\section{Third-order nonlinearity under source-resistance feedback}

A resistance $R_s$ between the channel of a high-electron-mobility transistor and its source terminal subtracts from the applied gate voltage a drop proportional to the drain current. Since the current is a nonlinear function of the gate voltage, this drop contains distortion, which acts on the channel a second time. We derive the expansion of the current in the terminal voltage through third order, find the condition under which its cubic coefficient vanishes, and locate that bias in a model gallium nitride transistor.

\subsection{Premises and conventions}

Let $U$ be the voltage between the gate and source terminals, $V$ the intrinsic voltage between the gate and the source end of the channel, and $I$ the current flowing into the drain. We adopt four premises.
\begin{enumerate}
\item The intrinsic transistor is in saturation with zero output conductance, so that $I=f(V)$, independent of the drain voltage.
\item The response is quasi-static: the same function $f$ holds at every instant. Displacement currents are omitted, and the polarisation charge, the trapped charge and the temperature stay fixed during the signal.
\item No gate current flows, so the current through $R_s$ is $I$. The resistance $R_s\ge 0$ is a constant, independent of current and frequency.
\item The function $f$ is analytic, with $f'(V)>0$, at the biases considered.
\end{enumerate}
Kirchhoff's voltage law then gives
\begin{equation}
U=V+R_s f(V).
\label{eq:srf-kvl}
\end{equation}
From here on $U$, $V$ and $I$ denote a bias point satisfying Eq.~\eqref{eq:srf-kvl}, and $u$, $v$ and $i$ denote the departures from it. The intrinsic characteristic has the Taylor expansion
\begin{equation}
i=g_1v+g_2v^2+g_3v^3+O(v^4),
\qquad
g_n=\frac{1}{n!}\,\frac{d^nf}{dV^n}.
\label{eq:srf-intrinsic}
\end{equation}
The factorial is part of the definition of $g_n$, and each $g_n$ is evaluated at the intrinsic bias $V$. Devices with the same $f$ and different $R_s$ therefore share the same $g_n$ when they carry the same drain current. Subtracting the bias from Eq.~\eqref{eq:srf-kvl} leaves
\begin{equation}
u=v+R_s i.
\label{eq:srf-loop}
\end{equation}
We seek the terminal coefficients $G_n$ in
\begin{equation}
i=G_1u+G_2u^2+G_3u^3+O(u^4),
\qquad
G_n=\frac{1}{n!}\,\frac{d^nI}{dU^n}.
\label{eq:srf-terminal}
\end{equation}
To see that this expansion exists, define the feedback factor
\begin{equation}
D=\frac{dU}{dV}=1+g_1R_s.
\label{eq:srf-D}
\end{equation}
Premises 3 and 4 give $D\ge 1$. By the inverse function theorem for analytic functions, $v$ is then an analytic function of $u$ near $u=0$, and so is $i$. The results below hold under the four premises, for signals within this neighbourhood.

\subsection{Solution order by order}

Inserting Eq.~\eqref{eq:srf-intrinsic} into Eq.~\eqref{eq:srf-loop} eliminates the current:
\begin{equation}
u=Dv+R_sg_2v^2+R_sg_3v^3+O(v^4).
\label{eq:srf-uv}
\end{equation}
Because $v=0$ at $u=0$, the inverse series has no constant term. We write it, with its square and cube, as
\begin{equation}
\begin{aligned}
v&=a_1u+a_2u^2+a_3u^3+O(u^4),\\
v^2&=a_1^2u^2+2a_1a_2u^3+O(u^4),\\
v^3&=a_1^3u^3+O(u^4).
\end{aligned}
\label{eq:srf-powers}
\end{equation}
The fourth and higher powers of $v$ begin at $u^4$ or later, so $g_4$ and the higher coefficients do not enter $G_1$, $G_2$ or $G_3$. Substituting Eq.~\eqref{eq:srf-powers} into Eq.~\eqref{eq:srf-uv} and equating the coefficients of $u$, $u^2$ and $u^3$ gives
\begin{equation}
\begin{aligned}
Da_1&=1,\\
Da_2+R_sg_2a_1^2&=0,\\
Da_3+R_s\left(2g_2a_1a_2+g_3a_1^3\right)&=0.
\end{aligned}
\label{eq:srf-orders}
\end{equation}
Each line contains one new unknown, multiplied by the nonzero factor $D$. The first two yield
\begin{equation}
a_1=\frac{1}{D},
\qquad
a_2=-\frac{R_sg_2}{D^3}.
\label{eq:srf-a12}
\end{equation}
Call the bracket in the third line $S$. With Eq.~\eqref{eq:srf-a12},
\begin{equation}
S=2g_2a_1a_2+g_3a_1^3=\frac{g_3}{D^3}-\frac{2R_sg_2^2}{D^4},
\qquad
a_3=-\frac{R_sS}{D}.
\label{eq:srf-S}
\end{equation}

The current follows on substituting Eq.~\eqref{eq:srf-powers} into Eq.~\eqref{eq:srf-intrinsic}. Using the identity $1-g_1R_s/D=1/D$, we find
\begin{equation}
\begin{aligned}
G_1&=g_1a_1=\frac{g_1}{D},\\
G_2&=g_1a_2+g_2a_1^2=\frac{g_2}{D^2}\left(1-\frac{g_1R_s}{D}\right)=\frac{g_2}{D^3},\\
G_3&=g_1a_3+S=S\left(1-\frac{g_1R_s}{D}\right)=\frac{S}{D}.
\end{aligned}
\label{eq:srf-G}
\end{equation}
The terminal cubic coefficient is therefore
\begin{equation}
G_3=\frac{g_3}{D^4}-\frac{2R_sg_2^2}{D^5}
=\frac{g_3(1+g_1R_s)-2R_sg_2^2}{(1+g_1R_s)^5}.
\label{eq:srf-G3}
\end{equation}
No expansion in $R_s$ has been made, and for $R_s=0$ each $G_n$ reduces to $g_n$.

The steps identify the origin of the two terms. The direct term $g_3/D^4$ is the intrinsic cubic nonlinearity. It carries three factors $1/D$ because the linear part of the intrinsic voltage is $u/D$, and a fourth because the feedback also reduces the current that the nonlinearity generates. The mixing term $-2R_sg_2^2/D^5$ arises from two passes through the quadratic nonlinearity. In the first pass the current $G_2u^2$ flows through $R_s$ and adds the voltage $a_2u^2=-R_sG_2u^2$ to $v$. In the second, the cross product in $g_2v^2$ multiplies this voltage by the linear part $u/D$. Since $g_2$ enters twice, the mixing term is negative for either sign of $g_2$, provided that $R_s>0$ and $g_2\ne0$.

\subsection{The same result from the chain rule}

Equation~\eqref{eq:srf-D} holds at every bias, so differentiation with respect to the terminal voltage is the operation $d/dU=(1+R_sf')^{-1}\,d/dV$, where a prime denotes $d/dV$. Applying it three times to $I=f(V)$ gives
\begin{equation}
\begin{aligned}
\frac{dI}{dU}&=\frac{f'}{1+R_sf'},\\
\frac{d^2I}{dU^2}&=\frac{f''(1+R_sf')-R_sf'f''}{(1+R_sf')^3}=\frac{f''}{(1+R_sf')^3},\\
\frac{d^3I}{dU^3}&=\frac{f'''(1+R_sf')-3R_s(f'')^2}{(1+R_sf')^5}.
\end{aligned}
\label{eq:srf-chain}
\end{equation}
Setting $f'=g_1$, $f''=2g_2$ and $f'''=6g_3$, and dividing the last line by $6$, reproduces Eq.~\eqref{eq:srf-G3}. The numerical factor in the mixing term thus depends on the convention: it is $2$ for Taylor coefficients and $3$ for derivatives. The definitions also imply
\begin{equation}
\frac{dg_n}{dV}=(n+1)g_{n+1},
\qquad
\frac{dG_n}{dU}=(n+1)G_{n+1},
\label{eq:srf-ladder}
\end{equation}
so a zero of $G_3$ is a stationary point of $G_2$, that is, of the slope of the terminal transconductance.

\subsection{Displacement of the null}

We call a bias with $g_3=0$ an intrinsic null and a bias with $G_3=0$ a terminal null. The denominator of Eq.~\eqref{eq:srf-G3} is positive, so a terminal null occurs if and only if
\begin{equation}
g_3=\frac{2R_sg_2^2}{1+g_1R_s}.
\label{eq:srf-null}
\end{equation}
For $R_s>0$ and $g_2\ne0$ the right-hand side is positive. The terminal null must then lie where $g_3>0$, which by Eq.~\eqref{eq:srf-ladder} is where the intrinsic transconductance is a convex function of $V$. Wherever $g_3\le0$, and in particular at an intrinsic null, $G_3$ is negative.

All three $g_n$ depend on $V$, so Eq.~\eqref{eq:srf-null} is an equation for the bias. To solve it for small $R_s$, write it as $F=0$ with
\begin{equation}
F(V,R_s)=g_3(1+g_1R_s)-2R_sg_2^2,
\label{eq:srf-F}
\end{equation}
and suppose that there is an intrinsic null $V_z$ at which $g_4\ne0$. At the point $(V_z,0)$ we have $F=0$ and
\begin{equation}
\frac{\partial F}{\partial V}=4g_4,
\qquad
\frac{\partial F}{\partial R_s}=g_1g_3-2g_2^2=-2g_2^2.
\label{eq:srf-partials}
\end{equation}
Since the first derivative is nonzero, the implicit function theorem gives a unique branch $V_*(R_s)$ of terminal nulls through this point, with slope $-(\partial F/\partial R_s)/(\partial F/\partial V)$. Hence
\begin{equation}
V_*=V_z+\frac{g_2^2}{2g_4}\,R_s+O(R_s^2),
\label{eq:srf-shiftV}
\end{equation}
with the coefficients evaluated at $V_z$. If $g_4<0$, so that $g_2$ has a maximum at $V_z$, and if that maximum is nonzero, the null moves to a lower intrinsic voltage and hence to a lower current. The voltage to be applied at the terminals includes the static drop across $R_s$ as well. From Eq.~\eqref{eq:srf-kvl},
\begin{equation}
U_*=V_z+\left[f(V_z)+\frac{g_2^2}{2g_4}\right]R_s+O(R_s^2).
\label{eq:srf-shiftU}
\end{equation}
For a positive bias current and $g_4<0$ the two contributions in the bracket have opposite signs, so the direction of the terminal shift depends on the shape of $f$.

\subsection{Two-tone intermodulation}

Apply two tones of equal amplitude,
\begin{equation}
u=A(\cos\theta_1+\cos\theta_2),
\qquad
\theta_k=\omega_kt,
\label{eq:srf-tones}
\end{equation}
with $\omega_1<\omega_2<2\omega_1$ and an irrational ratio $\omega_2/\omega_1$, so that distinct mixing products have distinct frequencies. The square of the signal is
\begin{equation}
u^2=A^2\left[1+\tfrac12\cos2\theta_1+\tfrac12\cos2\theta_2
+\cos(\theta_1-\theta_2)+\cos(\theta_1+\theta_2)\right].
\label{eq:srf-square}
\end{equation}
In $u^3=u\cdot u^2$ two products contain $\cos(2\theta_1-\theta_2)$. The product of $\cos\theta_1$ with $\cos(\theta_1-\theta_2)$ contributes the amplitude $A^3/2$, and the product of $\cos\theta_2$ with $\tfrac12\cos2\theta_1$ contributes $A^3/4$. Even powers of $u$ contain phases $m\theta_1+n\theta_2$ with $m+n$ even, and so contribute neither to this product nor to the fundamental. The signed current amplitudes are
\begin{equation}
i_{\omega_1}=G_1A+O(A^3),
\qquad
i_{2\omega_1-\omega_2}=\tfrac34G_3A^3+O(A^5).
\label{eq:srf-im}
\end{equation}
At a terminal null the intermodulation current is thus of fifth or higher order in $A$. In the mixing term, the factor $u^2$ represents a voltage actually developed across $R_s$. Two thirds of that term's contribution at $2\omega_1-\omega_2$ therefore pass through the difference frequency $\omega_2-\omega_1$, and one third through the harmonic $2\omega_1$. Premises 2 and 3 are used at these frequencies as well as at those of the tones.

For $G_3\ne0$, define the intercept amplitude $A_3$ as the value of $A$ at which the two leading terms in Eq.~\eqref{eq:srf-im}, extrapolated, have equal magnitude:
\begin{equation}
A_3^2=\frac{4G_1}{3|G_3|}=\frac{4g_1D^4}{3\,|g_3D-2R_sg_2^2|}.
\label{eq:srf-ip3}
\end{equation}
To leading order, the ratio of intermodulation to fundamental amplitude is $(A/A_3)^2$. At an intrinsic null with $R_s>0$ and $g_2\ne0$, the intercept has the finite value given by
\begin{equation}
A_3^2=\frac{2g_1D^4}{3R_sg_2^2}.
\label{eq:srf-ip3z}
\end{equation}

\subsection{A channel with a smooth threshold}

To find the null in closed form, assume that the sheet density of the two-dimensional electron gas obeys the charge-control law
\begin{equation}
n_s=\frac{CV_w}{q}\ln\left(1+e^x\right),
\qquad
x=\frac{V-V_T}{V_w}.
\label{eq:srf-ns}
\end{equation}
Here $q$ is the elementary charge, $C$ the gate capacitance per unit area of the open channel, and $V_w>0$ the width of the turn-on. The fixed polarisation charge is absorbed in the threshold voltage $V_T$. The density falls exponentially for $x\to-\infty$ and approaches $C(V-V_T)/q$ for $x\to\infty$. Assume also that the electrons move at one constant velocity $v_{\mathrm{sat}}$. For a gate of width $W$ the current $qWv_{\mathrm{sat}}n_s$ is then
\begin{equation}
f(V)=g_\infty V_w\ln\left(1+e^x\right),
\qquad
g_\infty=WCv_{\mathrm{sat}}.
\label{eq:srf-model}
\end{equation}
Introduce $s=1/(1+e^{-x})$, which increases from $0$ to $1$ with $x$ and satisfies $ds/dx=s(1-s)$. Repeated differentiation gives
\begin{equation}
\begin{aligned}
g_1&=g_\infty s,
&g_2&=\frac{g_\infty s(1-s)}{2V_w},\\
g_3&=\frac{g_\infty s(1-s)(1-2s)}{6V_w^2},
&g_4&=\frac{g_\infty s(1-s)(1-6s+6s^2)}{24V_w^3}.
\end{aligned}
\label{eq:srf-gmodel}
\end{equation}
The intrinsic null is at $s=1/2$, that is, at $V_z=V_T$. With the dimensionless resistance $r=g_\infty R_s$ we have $D=1+rs$, and Eq.~\eqref{eq:srf-G3} becomes
\begin{equation}
G_3=\frac{g_\infty s(1-s)}{6V_w^2(1+rs)^5}\,P(s),
\label{eq:srf-G3model}
\end{equation}
where
\begin{equation}
P(s)=(1-2s)(1+rs)-3rs(1-s)=rs^2-2(1+r)s+1.
\label{eq:srf-P}
\end{equation}
For $r>0$ this quadratic opens upwards, with $P(0)=1$, $P(1/2)=-3r/4$ and $P(1)=-(1+r)$. One root therefore lies between $0$ and $1/2$, and the other lies above $1$, outside the range of $s$. The model has a single terminal null, with $G_3>0$ below it and $G_3<0$ above it. The smaller root is
\begin{equation}
s_*=\frac{1+r-\sqrt{1+r+r^2}}{r}=\frac{1}{1+w},
\qquad
w=r+\sqrt{1+r+r^2}.
\label{eq:srf-sstar}
\end{equation}
Since $e^{-x}=1/s-1$, the null is at $x_*=-\ln w$. Equations~\eqref{eq:srf-kvl} and \eqref{eq:srf-model} then give
\begin{equation}
\begin{aligned}
V_*-V_T&=-V_w\ln w,\\
U_*-V_T&=V_w\left[-\ln w+r\ln\left(1+\frac1w\right)\right].
\end{aligned}
\label{eq:srf-star}
\end{equation}
Both shifts are negative for every $r>0$. Indeed $w>1+r$, and the inequalities $\ln w\ge1-1/w$ and $\ln(1+1/w)<1/w$ give $\ln w>r/w>r\ln(1+1/w)$. For small $r$ we have $w=1+3r/2+O(r^2)$, so that
\begin{equation}
\begin{aligned}
V_*-V_T&=-\tfrac32\,rV_w+O(r^2),\\
U_*-V_T&=-\left(\tfrac32-\ln2\right)rV_w+O(r^2).
\end{aligned}
\label{eq:srf-small}
\end{equation}
These agree with Eqs.~\eqref{eq:srf-shiftV} and \eqref{eq:srf-shiftU}, because at $s=1/2$ the model has $g_2^2/(2g_4)=-\tfrac32g_\infty V_w$ and $f=g_\infty V_w\ln2$.

\subsection{Numerical illustration}

Consider a model GaN transistor with regrown contacts and a gate width $W=100\,\mu\mathrm{m}$. Its barrier has an assumed thickness $d_b=15$~nm and an assumed relative permittivity $\varepsilon_b=9$. The electron gas is treated as a sheet at an assumed depth $d_c=2$~nm inside the GaN, whose static relative permittivity along the $c$ axis, taken normal to the sheet, is $\varepsilon_c=10.4$ (compiled value, Ioffe Institute). We further assume $v_{\mathrm{sat}}=100$~km/s and $V_w=100$~mV. The regrown contact is represented by an assumed width-normalised resistance $\rho_c=0.1\,\Omega\,\mathrm{mm}$, in series with an access region of assumed sheet resistance $R_{\mathrm{sh}}=300\,\Omega$ and assumed length $L_a=0.5\,\mu\mathrm{m}$. All the results below belong to this model.

Adding the two dielectric layers in series, and likewise the two resistances, gives
\begin{equation}
C=\frac{\varepsilon_0}{d_b/\varepsilon_b+d_c/\varepsilon_c},
\qquad
R_s=\frac{\rho_c+R_{\mathrm{sh}}L_a}{W},
\label{eq:srf-CR}
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity. Thus $C=476\,\mathrm{nF/cm^2}$, $g_\infty=47.6$~mA/V, $R_s=2.50\,\Omega$ and $r=0.119$. The table evaluates Eqs.~\eqref{eq:srf-gmodel} and \eqref{eq:srf-G3} at three biases. The first is the intrinsic null. The second keeps the terminal voltage at $U=V_T$, where the null would lie for $R_s=0$; by Eq.~\eqref{eq:srf-kvl} its $x$ is the root of $x+r\ln(1+e^x)=0$. The third is the terminal null of Eq.~\eqref{eq:srf-star}.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $V=V_T$ & $U=V_T$ & $V=V_*$\\
\hline
$V-V_T$ (mV) & $0$ & $-7.80$ & $-16.9$\\
$U-V_T$ (mV) & $8.25$ & $0$ & $-9.57$\\
$I$ (mA) & $3.30$ & $3.12$ & $2.92$\\
$g_1$ (mA/V) & $23.8$ & $22.9$ & $21.8$\\
$g_2$ (mA/V$^2$) & $59.5$ & $59.4$ & $59.1$\\
$g_3$ (mA/V$^3$) & $0$ & $7.72$ & $16.57$\\
$g_3/D^4$ (mA/V$^3$) & $0$ & $6.18$ & $13.40$\\
$-2R_sg_2^2/D^5$ (mA/V$^3$) & $-13.27$ & $-13.38$ & $-13.40$\\
$G_3$ (mA/V$^3$) & $-13.27$ & $-7.20$ & $0$\\
\hline
\end{tabular}
\end{center}

At the intrinsic null the feedback lowers the transconductance by 5.6 per cent, and the whole of $G_3$ is the mixing term. Equation~\eqref{eq:srf-ip3z} reduces there to $A_3=8V_w(1+r/2)^2/\sqrt{3r}$, which is $1.50$~V. For tones of amplitude $A=10$~mV, the leading-order intermodulation level relative to the fundamental, $20\log_{10}(A/A_3)^2$, is $-87.1$~dB. At $U=V_T$ the static drop has moved the channel into the region $g_3>0$, but the direct term is still smaller in magnitude than the mixing term. Equation~\eqref{eq:srf-ip3} gives $A_3=2.00$~V, and the level is $-92.1$~dB.

The two terms cancel at $V_*-V_T=-16.9$~mV and $U_*-V_T=-9.57$~mV, for which the first-order formulas of Eq.~\eqref{eq:srf-small} give $-17.9$~mV and $-9.61$~mV. At this bias the drain current is 11.6 per cent below its value at the intrinsic null, and the intrinsic cubic coefficient has the positive value $g_3=2R_sg_2^2/(1+g_1R_s)=16.57\,\mathrm{mA/V^3}$ required by Eq.~\eqref{eq:srf-null}.

Compared with the intrinsic coefficient $g_3$, the terminal coefficient $G_3$ crosses zero at a lower bias, as the figure shows by plotting both, with the two terms of Eq.~\eqref{eq:srf-G3}, against $V-V_T$ for $R_s=2.50\,\Omega$ and $V_w=100$~mV. The direct term is smaller in magnitude than $g_3$ but still vanishes at $V=V_T$. The mixing term is negative throughout and nearly constant between the two nulls, and it moves the zero of the sum to $V_*-V_T=-16.9$~mV.

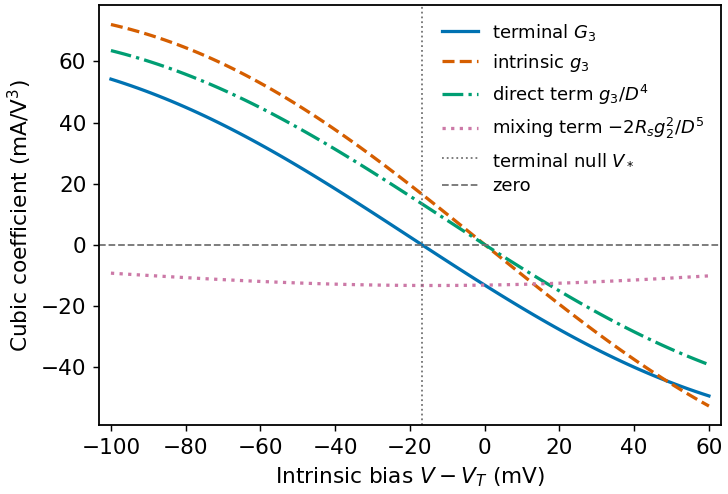

